\section*{Growth strain needed for a flat nitride wafer at room temperature}

A stack of nitride layers is deposited on a substrate at the growth temperature $T_g$, and the wafer is then cooled to room temperature $T_0$. If the stack is thin and the substrate is thick and initially flat, the cooled wafer is flat when
\begin{equation}\label{eq:result}
\sum_i M_i h_i\,(g_i+t_i)=0,\qquad t_i=\int_{T_0}^{T_g}\left[\alpha_i(T)-\alpha_s(T)\right]dT .
\end{equation}
Here $h_i$ is the thickness of layer $i$, $M_i$ is its biaxial modulus at $T_0$, and $g_i$ is its growth strain averaged over its thickness. The coefficients $\alpha_i$ and $\alpha_s$ describe the linear thermal expansion of the layer and of the substrate in the plane of the wafer. Equation~\eqref{eq:result} holds at leading order in the ratio of stack thickness to substrate thickness. Steps 1 to 5 derive it, and Step 6 bounds the curvature that it leaves.

\subsection*{Conventions and premises}

The $z$ axis is normal to the wafer and points from the substrate into the stack. The substrate occupies $-H<z<0$ and the stack $0<z<h$, with $h=\sum_i h_i$. Layers are numbered upward, and $z_i$ is the height of the middle of layer $i$. Tensile strain and stress are positive. The curvature $\kappa$ is defined by the upward displacement $\kappa r^2/2$ at distance $r$ from the wafer axis, so $\kappa>0$ is a bowl with the stack on its concave side. A wafer of radius $R$ has the bow $b=\kappa R^2/2$, and flat means $\kappa=0$.

\begin{enumerate}
\item Each layer is a wurtzite crystal (point group $\mathrm{C}_{6v}$). The substrate is hexagonal or, like sapphire, trigonal (point group $\mathrm{D}_{3d}$). All $c$ axes lie along $z$, and elastic constants and expansion coefficients are uniform within each material.
\item Strains and slopes are small, and we use linear elasticity. The electric field is taken as zero, so piezoelectric coupling adds no stress.
\item The interfaces do not slip. Thicknesses and growth strain are independent of $x$ and $y$. The growth strain is the same in every in-plane direction, but may vary with $z$.
\item The temperature is uniform through the wafer at each moment. The bare substrate is flat and free of stress at every temperature.
\item Once deposited, a slice of material changes its stress-free dimensions by thermal expansion alone. Neither stack nor substrate cracks or flows plastically.
\item No external load acts, gravity included. Both faces are free of traction. At the rim the resultant force and bending moment per unit length vanish, which is Saint-Venant's form of the free-edge condition.
\item The stack is thin: $\delta=h/H\ll1$, with layer and substrate moduli of the same order. This premise is first used in Step 5.
\end{enumerate}

\subsection*{Step 1: the biaxial modulus}

Take $x$ along an $a$ axis. For the point group $\mathrm{D}_{3d}$, Hooke's law between the stress $\sigma_{jk}$ and the elastic strain tensor $\varepsilon_{jk}$ reads
\begin{equation}\label{eq:hooke}
\begin{aligned}
\sigma_{xx}&=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy}+C_{13}\varepsilon_{zz}+2C_{14}\varepsilon_{yz},\\
\sigma_{yy}&=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy}+C_{13}\varepsilon_{zz}-2C_{14}\varepsilon_{yz},\\
\sigma_{zz}&=C_{13}(\varepsilon_{xx}+\varepsilon_{yy})+C_{33}\varepsilon_{zz},\\
\sigma_{yz}&=C_{14}(\varepsilon_{xx}-\varepsilon_{yy})+2C_{44}\varepsilon_{yz},\\
\sigma_{xz}&=2C_{44}\varepsilon_{xz}+2C_{14}\varepsilon_{xy},\\
\sigma_{xy}&=2C_{14}\varepsilon_{xz}+(C_{11}-C_{12})\varepsilon_{xy}.
\end{aligned}
\end{equation}
A hexagonal crystal obeys the same equations with $C_{14}=0$.

Consider a state with $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and no shear strain. In Eq.~\eqref{eq:hooke}, $C_{14}$ multiplies either a shear strain or the difference $\varepsilon_{xx}-\varepsilon_{yy}$. It therefore drops out, and all three shear stresses vanish. A slice that is free to change its thickness has $\sigma_{zz}=0$, which gives
\begin{equation}\label{eq:ezz}
\varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,\varepsilon .
\end{equation}
Inserting this in the first two lines of Eq.~\eqref{eq:hooke} gives equal in-plane stresses,
\begin{equation}\label{eq:M}
\sigma_{xx}=\sigma_{yy}=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\end{equation}
The same formula thus serves for a wurtzite layer and for $c$-plane sapphire. The elastic energy density of this state is $M\varepsilon^2$, so $M>0$ in a stable crystal. We write $M(z)$ for the function that equals $M_s$ in the substrate and $M_i$ in layer $i$.

\subsection*{Step 2: the misfit after cooling}

Mark two material lines that run through substrate and stack, normal to the wafer. Let $\ell_s(T)$ be their separation in the stress-free substrate. Let $\ell(z,T)$ be the length that the slice at height $z$ between the two lines would have if it were cut free. Define the misfit
\begin{equation}\label{eq:misfit}
m(z,T)=\ln\frac{\ell_s(T)}{\ell(z,T)} .
\end{equation}
To first order this is $(\ell_s-\ell)/\ell$, the in-plane elastic strain of the slice when the substrate is held flat at its stress-free size. It is positive when the slice is too short for the substrate, and it is zero in the substrate itself. The growth strain is the misfit at the growth temperature, $g(z)=m(z,T_g)$. The derivation takes $g(z)$ as data and needs no model of its origin.

Thermal expansion is a symmetric tensor of second rank, so a threefold or sixfold axis along $z$ makes it isotropic in the plane. Together with premise 3, this lets a single number $m$ describe all in-plane directions at every temperature. By premise 5 the two lengths change according to $d\ln\ell_s/dT=\alpha_s$ and, in layer $i$, $\partial\ln\ell/\partial T=\alpha_i$. Differentiating Eq.~\eqref{eq:misfit} gives $\partial m/\partial T=\alpha_s-\alpha_i$, and integrating from $T_g$ down to $T_0$ gives
\begin{equation}\label{eq:cool}
m(z,T_0)=g(z)+\int_{T_g}^{T_0}(\alpha_s-\alpha_i)\,dT=g(z)+t_i .
\end{equation}
Reversing the limits reverses the sign of the integrand, which yields $t_i$ as defined in Eq.~\eqref{eq:result}. A layer with $\alpha_i>\alpha_s$ would shrink more than the substrate allows, so cooling adds tension and $t_i>0$. The coefficients in $t_i$ are those perpendicular to $c$. Expansion along $c$ changes the thickness of a slice without constraint and produces no stress.

\subsection*{Step 3: the deformation of the free wafer}

Fix a temperature. As reference state, take the wafer held flat by tractions at its rim, with the substrate at its stress-free size and $\sigma_{zz}=0$ throughout. Each slice then has the in-plane elastic strain $m(z)$. Now release the rim, and try the displacement field
\begin{equation}\label{eq:u}
u_x=(e_0-\kappa z)\,x,\quad u_y=(e_0-\kappa z)\,y,\quad u_z=\tfrac12\kappa\,(x^2+y^2)+f(z),
\end{equation}
with two unknown constants, $e_0$ and $\kappa$. The last component shows that $\kappa$ is the curvature defined above.

This field adds the strain $e(z)=e_0-\kappa z$ in both in-plane directions. It adds no shear, because $\partial u_x/\partial z+\partial u_z/\partial x=-\kappa x+\kappa x=0$, likewise for $y$, and $\partial u_x/\partial y=\partial u_y/\partial x=0$. It adds the normal strain $f'(z)$. Following Eq.~\eqref{eq:ezz}, we choose $f'=-2(C_{13}/C_{33})\,e(z)$ in each material, which keeps $\sigma_{zz}=0$, and we join the pieces of $f$ continuously. Every slice is then in the state of Step 1, with the in-plane stress
\begin{equation}\label{eq:stress}
\sigma(z)=M(z)\left[e_0-\kappa z+m(z)\right].
\end{equation}

The two nonzero stress components, $\sigma_{xx}$ and $\sigma_{yy}$, do not depend on $x$ or $y$, so the stress has zero divergence and the interior is in equilibrium. No traction acts across any plane of constant $z$, so the faces are free and traction is continuous at each interface. The displacement is continuous too. The two rim conditions remain, and they fix $e_0$ and $\kappa$.

\subsection*{Step 4: balance of force and moment}

Premise 6 requires
\begin{equation}\label{eq:rim}
\int_{-H}^{h}\sigma\,dz=0,\qquad \int_{-H}^{h}\sigma z\,dz=0 .
\end{equation}
Because the force vanishes, the moment may be taken about any plane. We choose the plane $z=z_n$ for which $\int M(z-z_n)\,dz=0$, since this separates stretching from bending. Define the stretching stiffness $A=\int M\,dz$ and the bending stiffness $D=\int M(z-z_n)^2\,dz$, with all three integrals taken over the whole wafer. Integrating material by material gives
\begin{equation}\label{eq:AD}
\begin{aligned}
A&=M_sH+\sum_i M_ih_i,\\
z_n&=\frac1A\Big(-\tfrac12M_sH^2+\sum_i M_ih_iz_i\Big),\\
D&=M_sH\Big[\frac{H^2}{12}+\Big(\frac H2+z_n\Big)^2\Big]+\sum_i M_ih_i\Big[\frac{h_i^2}{12}+(z_i-z_n)^2\Big].
\end{aligned}
\end{equation}
The misfit enters through a force per unit length and its moment about the substrate surface,
\begin{equation}\label{eq:FQ}
F=\int_0^h Mm\,dz,\qquad Q=\int_0^h Mm\,z\,dz .
\end{equation}

Write $e(z)=e_n-\kappa(z-z_n)$, where $e_n=e_0-\kappa z_n$, and insert Eq.~\eqref{eq:stress} in Eq.~\eqref{eq:rim}. By the choice of $z_n$, the term in $\kappa$ drops out of the force and the term in $e_n$ drops out of the moment about $z_n$. What remains is $Ae_n+F=0$ and $-D\kappa+Q-z_nF=0$, so
\begin{equation}\label{eq:kappa}
e_n=-\frac FA,\qquad \kappa=\frac{Q-z_nF}{D}.
\end{equation}
These formulas contain the moduli and the misfit at the chosen temperature and no others. The room-temperature curvature therefore involves the moduli at $T_0$, whatever their values were during cooling.

Since $D>0$, the wafer is flat if and only if $Q=z_nF$. If the growth strain is uniform within each layer, layer $i$ contributes $M_ih_i(g_i+t_i)$ to $F$ at $T_0$, and $z_i$ times as much to $Q$. The condition becomes
\begin{equation}\label{eq:full}
\sum_i M_ih_i\,(z_i-z_n)(g_i+t_i)=0 .
\end{equation}
It rests on premises 1 to 6 and holds at any thickness ratio. Each layer acts with its force multiplied by its lever arm $z_i-z_n$.

\subsection*{Step 5: the thin stack}

Let $\delta\to0$ while $H$, the moduli, the misfits and the fractions $h_i/h$ stay fixed. In each line of Eq.~\eqref{eq:AD}, the sum over layers is smaller than the substrate term by at least one power of $\delta$. Up to relative corrections of order $\delta$,
\begin{equation}
A=M_sH,\qquad z_n=-\frac H2,\qquad D=\frac{M_sH^3}{12}.
\end{equation}
All slices of the stack now have the same lever arm, $H/2$. In Eq.~\eqref{eq:FQ}, $F$ is of order $\delta$, while $Q$ is of order $\delta^2$ because $z$ does not exceed $h$. Equation~\eqref{eq:kappa} reduces to Stoney's formula,
\begin{equation}\label{eq:stoney}
\kappa=\frac{6F}{M_sH^2}+O(\delta^2).
\end{equation}
A stack in net tension has $F>0$ and makes the wafer concave on the growth side.

To the same order, the strain of the substrate surface is
\begin{equation}
e_0=-\frac FA+\kappa z_n=-\frac{F}{M_sH}-\frac{3F}{M_sH}=-\frac{4F}{M_sH}.
\end{equation}
This is of order $\delta$ times the misfit, and the further change $\kappa h$ across the stack is of order $\delta^2$. By Eq.~\eqref{eq:stress}, the stress in the stack is thus $\sigma=Mm$ at leading order. In particular, $g(z)$ is at this order the actual elastic strain of the growing layer, even though the wafer bends during growth.

Finally, insert Eq.~\eqref{eq:cool} in $F$. Within layer $i$ both $M_i$ and $t_i$ are constant, so
\begin{equation}\label{eq:F0}
F(T_0)=\sum_i M_ih_i\,(g_i+t_i),\qquad g_i=\frac1{h_i}\int_{\text{layer }i}g(z)\,dz .
\end{equation}
The curvature in Eq.~\eqref{eq:stoney} vanishes at first order in $\delta$ when this sum is zero. That is Eq.~\eqref{eq:result}, now derived from premises 1 to 7 for any profile of growth strain within the layers.

\subsection*{Step 6: the curvature that remains}

Suppose that Eq.~\eqref{eq:result} is met. With $F=0$, Eq.~\eqref{eq:kappa} leaves $\kappa_{\rm res}=Q/D$. Subtracting $hF/2=0$ from $Q$ gives $Q=\int_0^h Mm\,(z-h/2)\,dz$, and $|z-h/2|\le h/2$ throughout the stack. Also $D\ge M_sH^3/12$, because no other term of $D$ in Eq.~\eqref{eq:AD} is negative. Together these give
\begin{equation}\label{eq:bound}
|\kappa_{\rm res}|\le\frac hH\cdot\frac{6}{M_sH^2}\int_0^h M\,|m|\,dz .
\end{equation}
The remaining curvature is at most $h/H$ times the Stoney curvature that the stack would produce if all its misfits had the same sign.

For two uniform layers with misfits $m_i=g_i+t_i$, the condition $F=0$ reads $M_1h_1m_1=-M_2h_2m_2$. Their middles are $z_2-z_1=h/2$ apart, so
\begin{equation}\label{eq:res}
\kappa_{\rm res}=\frac{M_2h_2m_2\,h}{2D}.
\end{equation}
For a single uniform layer, $F=0$ means $m=0$, and no curvature remains at any thickness.

\subsection*{Consequences for a growth recipe}

\paragraph{The required strain.} Let a bar denote the average over the layers with weights $M_ih_i$. Equation~\eqref{eq:result} then reads $\bar g=-\bar t$. If the substrate expands more than every layer over the whole temperature interval, then $\bar t<0$ and the mean growth strain must be tensile. If it expands less, the mean growth strain must be compressive. The thickness and modulus of the substrate do not enter this condition. If layer $k$ is adjustable and the others are fixed, it must be grown with
\begin{equation}\label{eq:gk}
g_k=-t_k-\frac{1}{M_kh_k}\sum_{i\ne k}M_ih_i\,(g_i+t_i).
\end{equation}
Each layer keeps the mean stress $M_i(g_i+t_i)$ at room temperature, so a flat wafer can contain both stretched and compressed layers.

\paragraph{The tolerance.} Equations~\eqref{eq:stoney} and \eqref{eq:F0} give the bow $b=3R^2(\bar g+\bar t)\sum_iM_ih_i/(M_sH^2)$. To keep $|b|$ within a limit $b_{\max}$, the mean growth strain must satisfy
\begin{equation}\label{eq:tol}
|\bar g+\bar t|\le\frac{M_sH^2\,b_{\max}}{3R^2\sum_iM_ih_i}.
\end{equation}

\paragraph{The curvature before cooling.} At $T_g$ the misfit is $g$. Add the premise that the moduli do not depend on temperature. Applying Eq.~\eqref{eq:stoney} at both temperatures gives
\begin{equation}\label{eq:hot}
\kappa(T_g)=\frac{6}{M_sH^2}\sum_iM_ih_ig_i,\qquad \kappa(T_0)-\kappa(T_g)=\frac{6}{M_sH^2}\sum_iM_ih_it_i .
\end{equation}
The change on cooling is independent of the growth strain. A wafer that is to end flat must therefore finish growth with the opposite of this change as its curvature, and it cannot be flat at both temperatures unless $\bar t=0$.

\subsection*{Numerical illustration: GaN on $c$-plane sapphire}

Take a sapphire wafer with $H=430\,\mu\mathrm{m}$ and $R=25\,\mathrm{mm}$. It carries a lower GaN layer with $h_1=1\,\mu\mathrm{m}$ and an upper one with $h_2=3\,\mu\mathrm{m}$, each uniformly strained. Both are grown at $T_g=1300\,\mathrm{K}$ and cooled to $T_0=300\,\mathrm{K}$. We seek the growth strain of the upper layer that makes the wafer flat.

For sapphire we use the compiled values $C_{11}=497.4$ GPa (Liu 2023) and $C_{12}=162.8$ GPa, $C_{13}=116$ GPa, $C_{33}=500.9$ GPa (Oses 2018). For GaN we use the compiled values $C_{11}=390$ GPa and $C_{33}=398$ GPa (Oses 2018), and we assume $C_{12}=140$ GPa and $C_{13}=100$ GPa. We take all these as independent of temperature. We also assume constant in-plane expansion coefficients of 5.5 ppm/K for both layers and 7.5 ppm/K for the substrate, and a growth strain $g_1=-0.1\,\%$ in the lower layer. The results below belong to the model defined by these assumed parameters.

Equation~\eqref{eq:M} gives $M_1=M_2=480$ GPa and $M_s=606$ GPa. Both layers have the thermal strain $t=-0.200\,\%$, which is compressive. With no growth strain in either layer, Eq.~\eqref{eq:stoney} would give the cooled wafer a curvature of $-0.205\,\mathrm{m}^{-1}$ and a convex bow of $-64.2\,\mu\mathrm{m}$. The finite-thickness formula, Eq.~\eqref{eq:kappa}, gives $-62.9\,\mu\mathrm{m}$ for the same case.

Flatness requires the tensile mean growth strain $\bar g=0.200\,\%$. By Eq.~\eqref{eq:tol}, a bow limit of $10\,\mu\mathrm{m}$ allows $\bar g$ to lie between $0.169\,\%$ and $0.231\,\%$. With equal moduli in the two layers, Eq.~\eqref{eq:gk} gives
\begin{equation}
g_2=-t-\frac{h_1}{h_2}(g_1+t)=0.300\,\% ,
\end{equation}
which corresponds to a growth stress of $1.44$ GPa. By Eq.~\eqref{eq:hot}, the curvature is $-0.0257\,\mathrm{m}^{-1}$ when the lower layer is complete and $0.205\,\mathrm{m}^{-1}$ at the end of growth. Cooling removes this curvature at first order in $\delta$. It leaves the lower layer compressed, at $-1.44$ GPa, and the upper layer stretched, at $0.480$ GPa, with forces that cancel.

How closely must the upper layer hit this growth strain? The figure shows the bow from Eq.~\eqref{eq:stoney} against $g_2$ at the end of growth and after cooling, with $g_1=-0.1\,\%$ and all thicknesses fixed: cooling lowers the bow by the same $64.2\,\mu\mathrm{m}$ at every $g_2$, so the wafer that ends flat leaves growth as a bowl. The cooled wafer stays within $b_{\max}=10\,\mu\mathrm{m}$ for $g_2$ between $0.258\,\%$ and $0.342\,\%$.

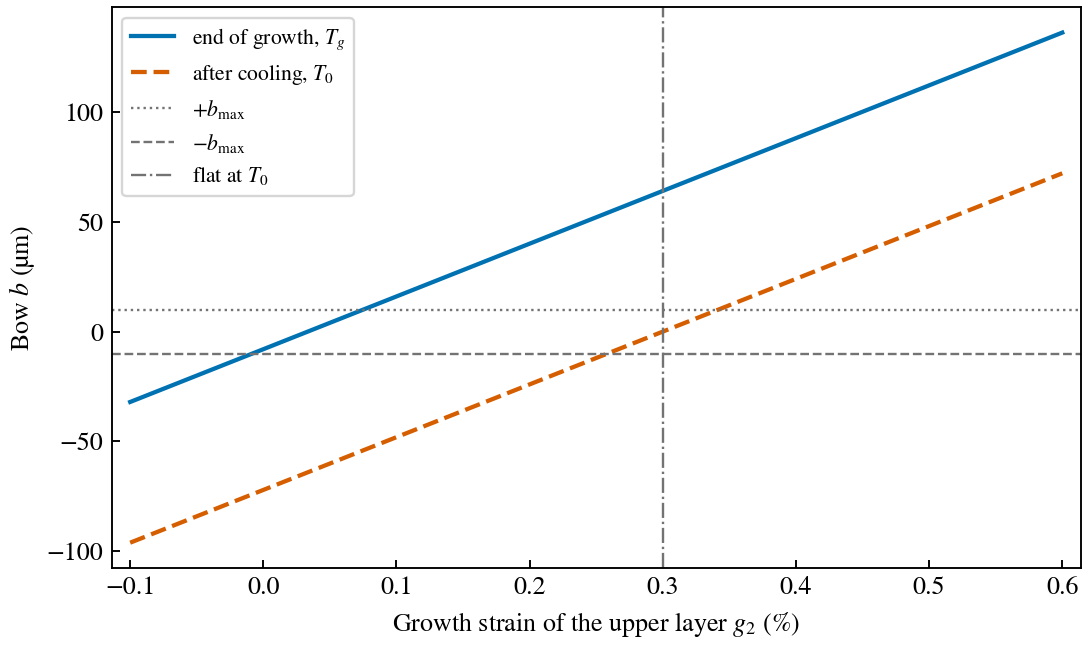

The remaining bow from Eq.~\eqref{eq:res} is $0.219\,\mu\mathrm{m}$, within the bound of $0.448\,\mu\mathrm{m}$ from Eq.~\eqref{eq:bound}. To remove it as well, solve Eq.~\eqref{eq:full} with $z_n=-213\,\mu\mathrm{m}$. The model wafer is then flat at $g_2=0.2991\,\%$, against $0.3000\,\%$ from the thin-stack condition.